# How can a deep short-range well bind a new state and yet leave the Coulomb levels almost where they were?

I have a particle in an attractive Coulomb potential $-Z/r$, and inside a small radius $R$ I replace the potential by a well of adjustable depth. Two arguments seem to contradict each other. The Coulomb states have little weight inside the well, so the s levels should barely move. But a deep enough well binds a state of its own, and s levels of one radial equation cannot cross, so that state has no way to come down through the Coulomb series.

How do these fit together? I would like to see the quantisation condition derived, including the treatment of the logarithm at the origin. What does it say about a chalcogen donor in silicon turning from shallow to deep?

---

## Answer

The new state does not pass through the series. The lowest Coulomb level becomes the deep state, and every other s level slides down into the place of its lower neighbour. For a small core this happens in a range of well depths that is narrow compared with the depth itself, and on either side of that range the spectrum, apart from the deep state, looks like the Coulomb one. This is the Zeldovich rearrangement, and the seven problems below build it up.

**Conventions.** The particle is nonrelativistic, has mass $m$ and moves in a medium of dielectric constant $\varepsilon$. Units are such that $\hbar=m=e^2/(4\pi\varepsilon_0\varepsilon)=1$, so the Bohr radius for charge $Z>0$ is $1/Z$. An s state is written $\Psi=u(r)/r$, with

$$-\tfrac12u''+V(r)\,u=Eu,\qquad u(0)=0. \tag{1}$$

The potential is $V=-Z/r$ for $r>R$. Inside the core it is flat, $V=-V_0$ with $V_0>0$. Bound-state energies are labelled by

$$E=-\frac{\kappa^2}{2}=-\frac{Z^2}{2\nu^2},\qquad \kappa=\frac Z\nu>0,$$

so the pure Coulomb levels have $\nu=n=1,2,\dots$ The symbol $\psi$ denotes the digamma function and $\gamma$ is Euler's constant.

### Problem 1. The decaying solution near the origin

*Find the solution of the Coulomb equation that decays at infinity for non-integer $\nu$, and expand it at small $r$.*

**Solution.** With $z=2\kappa r$, equation (1) outside the core becomes Whittaker's equation,

$$\frac{d^2u}{dz^2}=\Big(\frac14-\frac\nu z\Big)u .$$

Its decaying solution is $W_{\nu,1/2}(z)=ze^{-z/2}U(1-\nu,2,z)$, where $U$ is Tricomi's function. Choose the normalisation $f=\Gamma(1-\nu)W_{\nu,1/2}$. The logarithmic series of $U$ then gives

$$f=e^{-z/2}\Big\{1-\nu z\sum_{k=0}^\infty\frac{(1-\nu)_k\,z^k}{k!\,(k+1)!}\big[\ln z+\psi(1-\nu+k)-\psi(k+1)-\psi(k+2)\big]\Big\}, \tag{2}$$

with $(b)_k=\Gamma(b+k)/\Gamma(b)$.

To first order in $r$ we need the $k=0$ term and the term $-z/2$ of the exponential. Insert $\psi(1)+\psi(2)=1-2\gamma$, $\nu z=2Zr$ and $\ln z=\ln(2Zr)-\ln\nu$:

$$f=1-2Zr\big[\ln(2Zr)+2\gamma-1\big]-2ZF(\nu)\,r+O(r^2\ln r), \tag{3}$$

$$F(\nu)=\psi(1-\nu)+\frac1{2\nu}-\ln\nu .$$

The ratio $f'/f$ diverges like $\ln r$, so it cannot be prescribed at the origin. But the divergent term is the same at every energy, and it cancels when two solutions are compared. At this order the energy enters through the single function $F(\nu)$.

### Problem 2. One length for the core

*Define the Coulomb-modified scattering length from the zero-energy solution, and compute it for the flat core.*

**Solution.** At $E=0$ the outer equation is $u''=-2Zu/r$. With $x=\sqrt{8Zr}$ it is solved by Bessel functions:

$$\phi=\frac{x}{4Z}J_1(x),\qquad \chi=-\frac{\pi x}{2}Y_1(x). \tag{4}$$

Their derivatives with respect to $r$ are $\phi'=J_0(x)$ and $\chi'=-2\pi ZY_0(x)$, and their Wronskian is $\chi\phi'-\chi'\phi=1$. At small $r$,

$$\phi=r+O(r^2),\qquad \chi=1-2Zr\big[\ln(2Zr)+2\gamma-1\big]+O(r^2\ln r).$$

Let $u_0$ be the zero-energy solution of the full problem with $u_0(0)=0$. Define the Coulomb-modified scattering length $a_{\rm cs}$, written $a$ for short, by normalising $u_0$ outside the core to

$$g=\chi-\frac{\phi}{a}.$$

For $Z\to0$ this becomes $1-r/a$, which fixes the sign convention. The unmodified Coulomb potential has $u_0\propto\phi$, and hence $a=0$.

Inside the flat core $u_0\propto\sin Kr$ with $K^2/2=V_0$. Its logarithmic derivative at the edge is $L=K\cot KR$. Setting $g'/g=L$ there gives

$$\frac1a=\frac{\chi'-L\chi}{\phi'-L\phi}\bigg|_{r=R}. \tag{5}$$

Differentiating, with the help of the Wronskian,

$$\frac{d(1/a)}{dL}=-\frac1{(\phi'-L\phi)^2},\qquad \frac{dL}{dK}=\frac{\sin KR\cos KR-KR}{\sin^2KR}.$$

Both derivatives are negative, so $1/a$ increases as the well deepens. Between two successive zeros of $a$, it runs from $-\infty$ to $+\infty$. On the way it vanishes where $L=\chi'/\chi$, and there $a$ passes through infinity. Call the first such depth $V_c$, the resonance.

### Problem 3. The quantisation condition

*Relate the bound-state energies to $a$, and take the limit of a small core.*

**Solution.** Let $u$ be a bound state, normalised to equal $f$ outside the core. Since $u''/2=(V+\kappa^2/2)u$ and $u_0''/2=Vu_0$,

$$(u'u_0-uu_0')'=\kappa^2uu_0 .$$

The functions $f$ and $g$, continued inward as solutions of the pure Coulomb equation, obey the same identity:

$$(f'g-fg')'=\kappa^2fg .$$

Integrate both from $0$ to $R$. At $r=R$ the two brackets are equal, because the functions and their slopes match there. At the origin the first bracket vanishes. In the second the logarithms cancel, and (3) leaves $1/a-2ZF(\nu)$. Subtracting the two integrated identities gives

$$2ZF(\nu)=\frac1a+\frac12\kappa^2\rho,\qquad \rho=2\int_0^R(fg-uu_0)\,dr. \tag{6}$$

No approximation has been made so far. Now let $R\to0$ at fixed $a$ and $\nu$, adjusting $V_0$ near the first resonance. Then $RL=Rg'(R)/g(R)\to0$, so $KR\to\pi/2$. Across the core $f$ and $g$ tend to 1, while $u$ and $u_0$ tend to $\sin(\pi r/2R)$. Therefore

$$\rho\simeq2\int_0^R\cos^2\frac{\pi r}{2R}\,dr=R .$$

The last term of (6) tends to $\kappa^2R/2$ and vanishes with $R$. What remains is the zero-range condition

$$\boxed{\,2Z\Big[\psi(1-\nu)+\frac1{2\nu}-\ln\nu\Big]=\frac1{a_{\rm cs}},\qquad E=-\frac{Z^2}{2\nu^2}\,} \tag{7}$$

Its premises are s symmetry, $ZR\ll1$, $\kappa R\ll1$ and $R\ll|a|$. No condition was placed on the product $Za$.

### Problem 4. Counting the levels

*Show that (7) has one root between each pair of neighbouring integers, and find which way the roots move.*

**Solution.** Apply the Wronskian identity to two decaying solutions $f_1$ and $f_2$, this time from $0$ to $\infty$. The boundary term at infinity vanishes, and (3) supplies the one at the origin:

$$2Z\big[F(\nu_1)-F(\nu_2)\big]=(\kappa_1^2-\kappa_2^2)\int_0^\infty f_1f_2\,dr .$$

Let $\nu_2\to\nu_1$ and use $d\kappa^2/d\nu=-2Z^2/\nu^3$:

$$\frac{dF}{d\nu}=-\frac{Z}{\nu^3}\int_0^\infty f^2\,dr<0. \tag{8}$$

So $F$ decreases wherever it is finite. Its poles are displayed by the reflection formula $\psi(1-\nu)=\psi(\nu)+\pi\cot\pi\nu$:

$$F(\nu)=\pi\cot\pi\nu+G(\nu),\qquad G(\nu)=\psi(\nu)+\frac1{2\nu}-\ln\nu . \tag{9}$$

The function $G$ is smooth for $\nu>0$. Thus $F$ tends to $-\infty$ just below each positive integer and to $+\infty$ just above it. It also tends to $+\infty$ as $\nu\to0$, through the term $1/(2\nu)$ in its definition.

On each interval $n-1<\nu<n$, therefore, $F$ takes every real value once. For any finite $1/a$ there is one root $\nu_n$ in that interval, and it decreases as $1/a$ increases. The roots stay in separate intervals, so the levels do not cross.

### Problem 5. Three limits

*Find the level shifts for small $|a|$, the form of the high levels for any $a$, and the lowest level for small positive $a$.*

**Solution.**

**(a) Small scattering length.** For $2Z|a|\ll1$, $|F|$ is large, so there is a root close to each pole. Put $\nu=n+\eta$. By (9), $F\simeq1/\eta$, which gives $\eta\simeq2Za$. Since $dE/d\nu=Z^2/\nu^3$,

$$E\simeq-\frac{Z^2}{2n^2}+\frac{2aZ^3}{n^3}. \tag{10}$$

A negative $a$ lowers the level and a positive $a$ raises it. The labels matter here. For $a<0$ the root lies just below $n$ and is $\nu_n$. For $a>0$ it lies just above $n$ and is $\nu_{n+1}$.

**(b) High levels.** The asymptotic series of the digamma function gives $G=-1/(12\nu^2)+O(\nu^{-4})$. Write $\nu_n=n-\delta$ with $0<\delta<1$, so that $\cot\pi\nu_n=-\cot\pi\delta$. For $n\to\infty$, $G$ drops out of (7), and the quantum defect $\delta$ becomes independent of $n$:

$$\cot\pi\delta=-\frac1{2\pi Za},\qquad\text{or}\qquad\delta=\frac12+\frac1\pi\arctan\frac1{2\pi Za}. \tag{11}$$

The high levels form a Rydberg series $E_n=-Z^2/[2(n-\delta)^2]$.

**(c) The deep level.** For small positive $a$, the root $\nu_1$ lies close to zero. There $\psi(1-\nu)=-\gamma+O(\nu)$, and with $\nu=Z/\kappa$ equation (7) becomes

$$\kappa+2Z\Big(\ln\frac\kappa Z-\gamma\Big)\simeq\frac1a. \tag{12}$$

As $Za\to0$ this gives $\kappa a\to1$, so the leading term of the energy is $-1/(2a^2)$. The premise $\kappa R\ll1$ requires $a\gg R$.

### Problem 6. The rearrangement and its width

*Follow the levels as the well is deepened through $V_c$, and find the range of depths over which they move.*

**Solution.** By Problem 2, deepening the well raises $1/a$. Sweep $V_0$ between the two zeros of $a$ that enclose $V_c$. Just above the lower zero the scattering length is small and negative. It goes to $-\infty$, returns from $+\infty$ and becomes small and positive as the upper zero is approached. The spectrum depends on $1/a$, which passes smoothly through zero, so no level jumps. Problems 4 and 5, with the roots of $F=0$ for the middle column, give the levels in the zero-range limit (7):

| | $1/a\to-\infty$ | $1/a=0$ | $1/a\to+\infty$ |
|---|---|---|---|
| $\nu_1$ | 1 | 0.470 | 0 |
| $\nu_2$ | 2 | 1.496 | 1 |
| $\nu_3$ | 3 | 2.499 | 2 |
| $\delta$ | 0 | 1/2 | 1 |

In this limit, as $1/a$ runs from $-\infty$ to $+\infty$, each $n$s level with $n\ge2$ drops to the position of the Coulomb $(n-1)$s level. The 1s level leaves as the deep state, which (12) describes while $R\ll a\ll1/(2Z)$. At $a=\infty$ the high levels are halfway down in $\nu$, and the ground state is bound 4.54 times as strongly as the Coulomb 1s state.

Define the width of the rearrangement as the range in which $\delta$ goes from $1/4$ to $3/4$. By (11) this is $-2\pi Z<1/a<2\pi Z$.

Solving the zero-range condition (7) across this range and beyond gives the binding energies of the three lowest s levels, plotted as $1/\nu_n^2$ on a logarithmic axis against $1/(2\pi Za)$, so that the well deepens to the right. The lowest level leaves the Coulomb 1s value and becomes the deep state, while the second and third approach the Coulomb 1s and 2s values without any crossing. The vertical lines enclose the width just defined.

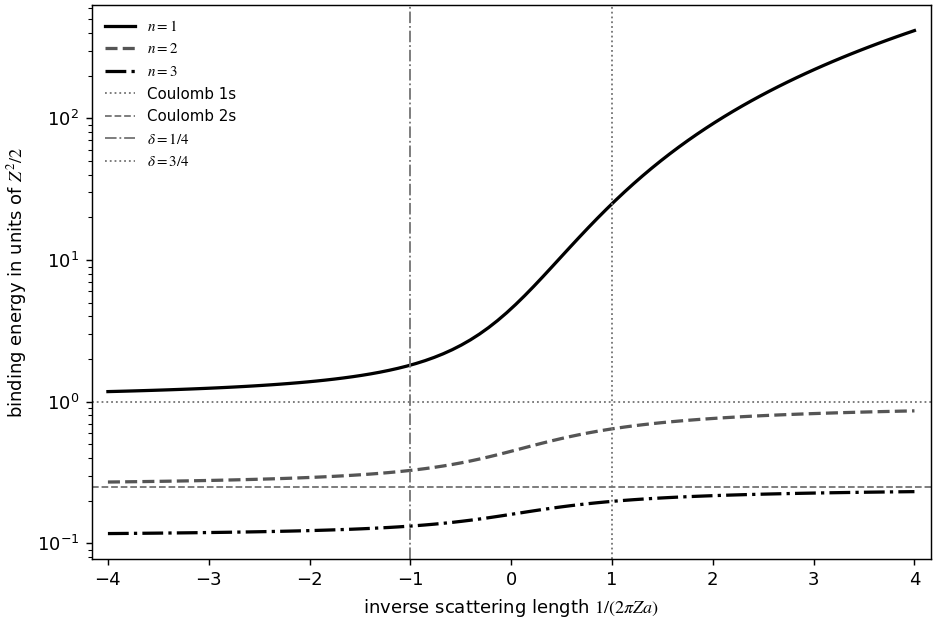

To convert it into a range of depths, evaluate the derivatives of Problem 2 at the resonance. There $\phi'-L\phi=1/\chi$, so $d(1/a)/dL=-\chi^2$. For $ZR\ll1$ we have $\chi\simeq1$ and $KR\simeq\pi/2$, which give $V_c\simeq\pi^2/(8R^2)$ and $dL/dV_0\simeq-R$. Hence $1/a\simeq R(V_0-V_c)$ near the resonance, and

$$\Delta V_0\simeq\frac{4\pi Z}{R},\qquad\frac{\Delta V_0}{V_c}\simeq\frac{32}{\pi}ZR. \tag{13}$$

This reconciles the two arguments in the question. The relative width shrinks in proportion to the core radius. On either side of this range, where $R\ll|a|\ll1/(2Z)$, all levels but the deep one lie close to the Coulomb values, as (10) says. On the deep side, however, each Coulomb position is occupied by the level that started one place higher.

### Problem 7. A chalcogen donor in silicon

*Model a singly ionised chalcogen donor by a Coulomb tail and a flat core. Find how its two lowest s levels move as the core deepens, and where the ground level reaches the middle of the gap.*

**Solution.** A chalcogen atom has two more valence electrons than the silicon atom it replaces. We model its singly ionised state as one electron bound to a charge $Z=$ 2. The electron moves in a single isotropic parabolic conduction band with an assumed effective mass $m=$ 0.3 $m_e$. The core has an assumed radius $R=$ 0.1 nm, and the chemical identity of the donor is represented by the free parameter $V_0$. The results below belong to this model, and no depth is assigned to a particular element.

For silicon we take the compiled values at 300 K of the static dielectric constant, $\varepsilon=$ 11.7 (Ioffe Institute), and of the band gap, $E_g=$ 1.12 eV (Wing 2021).

In terms of the atomic Bohr radius $a_0$ and the hartree $E_h$, the unit of length is $\varepsilon a_0m_e/m=$ 2.06 nm and the unit of energy is $E_h\,m/(\varepsilon^2m_e)=$ 59.6 meV. The Bohr radius for this charge is 1.03 nm, so $ZR=$ 0.0969. Binding energies $B_n=-E_n$ are measured down from the conduction band edge. Without a core they would be 119 meV for $n=1$ and 29.8 meV for $n=2$.

Equation (5) puts the resonance at $V_c=$ 31.2 eV. At each depth, (5) gives $a$, (11) gives $\delta$ and (7) gives the zero-range levels. We can also solve the model at finite $R$, by matching the interior sine to the series (2):

$$K_E\cot K_ER=\frac{f'(R)}{f(R)},\qquad K_E=\sqrt{2(V_0+E)}. \tag{14}$$

The table lists both solutions, with binding energies in meV.

| $V_0/V_c$ | $a$ (nm) | $\delta$ | $B_1$ from (7) | $B_1$ from (14) | $B_2$ from (7) | $B_2$ from (14) |
|---|---|---|---|---|---|---|
| 0.25 | −0.0107 | 0.021 | 124 | 124 | 30.4 | 30.4 |
| 0.75 | −0.154 | 0.240 | 210 | 212 | 38.5 | 38.6 |
| 1 | $\infty$ | 1/2 | 541 | 581 | 53.3 | 53.4 |
| 1.1 | 0.596 | 0.586 | 850 | 965 | 59.9 | 60.1 |

The first row has $|a|<R$, so there it is (14) that establishes the levels. In every row the difference between the two solutions comes from the term $\kappa^2\rho/2$ in (6). At resonance, dropping that term lowers $B_1$ by 6.9 % and $B_2$ by 0.18 %.

**The shallow side.** In the first row the finite-core ground level is bound 4.3 % more strongly than the Coulomb 1s level. The binding is set mainly by $Z$, $m$ and $\varepsilon$, although the core is already 7.80 eV deep.

**The deep side.** Setting $B_1=E_g/2$ in (14) gives $V_0/V_c=$ 0.993. In this model the ground level reaches midgap close to the depth at which $a$ passes through infinity. Between the first and last rows it drops by 841 meV. The second level drops by 29.6 meV and stays between the two lowest Coulomb positions, as Problem 4 requires of the zero-range levels.

**The width.** By (5) and (11), $\delta$ goes from $1/4$ to $3/4$ as $V_0/V_c$ goes from 0.761 to 1.51. The relative width is 0.75, against 0.99 from the small-core limit (13), so at this core size the transition is a broad crossover. By (14), the binding energy equals the whole gap at $V_0/V_c=$ 1.13, where $\delta=$ 0.61. The model's ground level thus crosses the entire gap before the excited levels have completed their descent.

**The excited levels of a deep donor.** In the zero-range description all s levels share one value of $a$, so $F(\nu_n)=F(\nu_1)$. The ground-state energy then fixes the rest of the series without knowledge of $R$ or $V_0$. For a model donor at midgap, $\nu_1=$ 0.461, which gives $\delta=$ 0.51 and $B_2=$ 53.8 meV. Such a donor has one deep level, and above it a Rydberg series of s levels whose effective quantum numbers lie about halfway between the hydrogenic integers.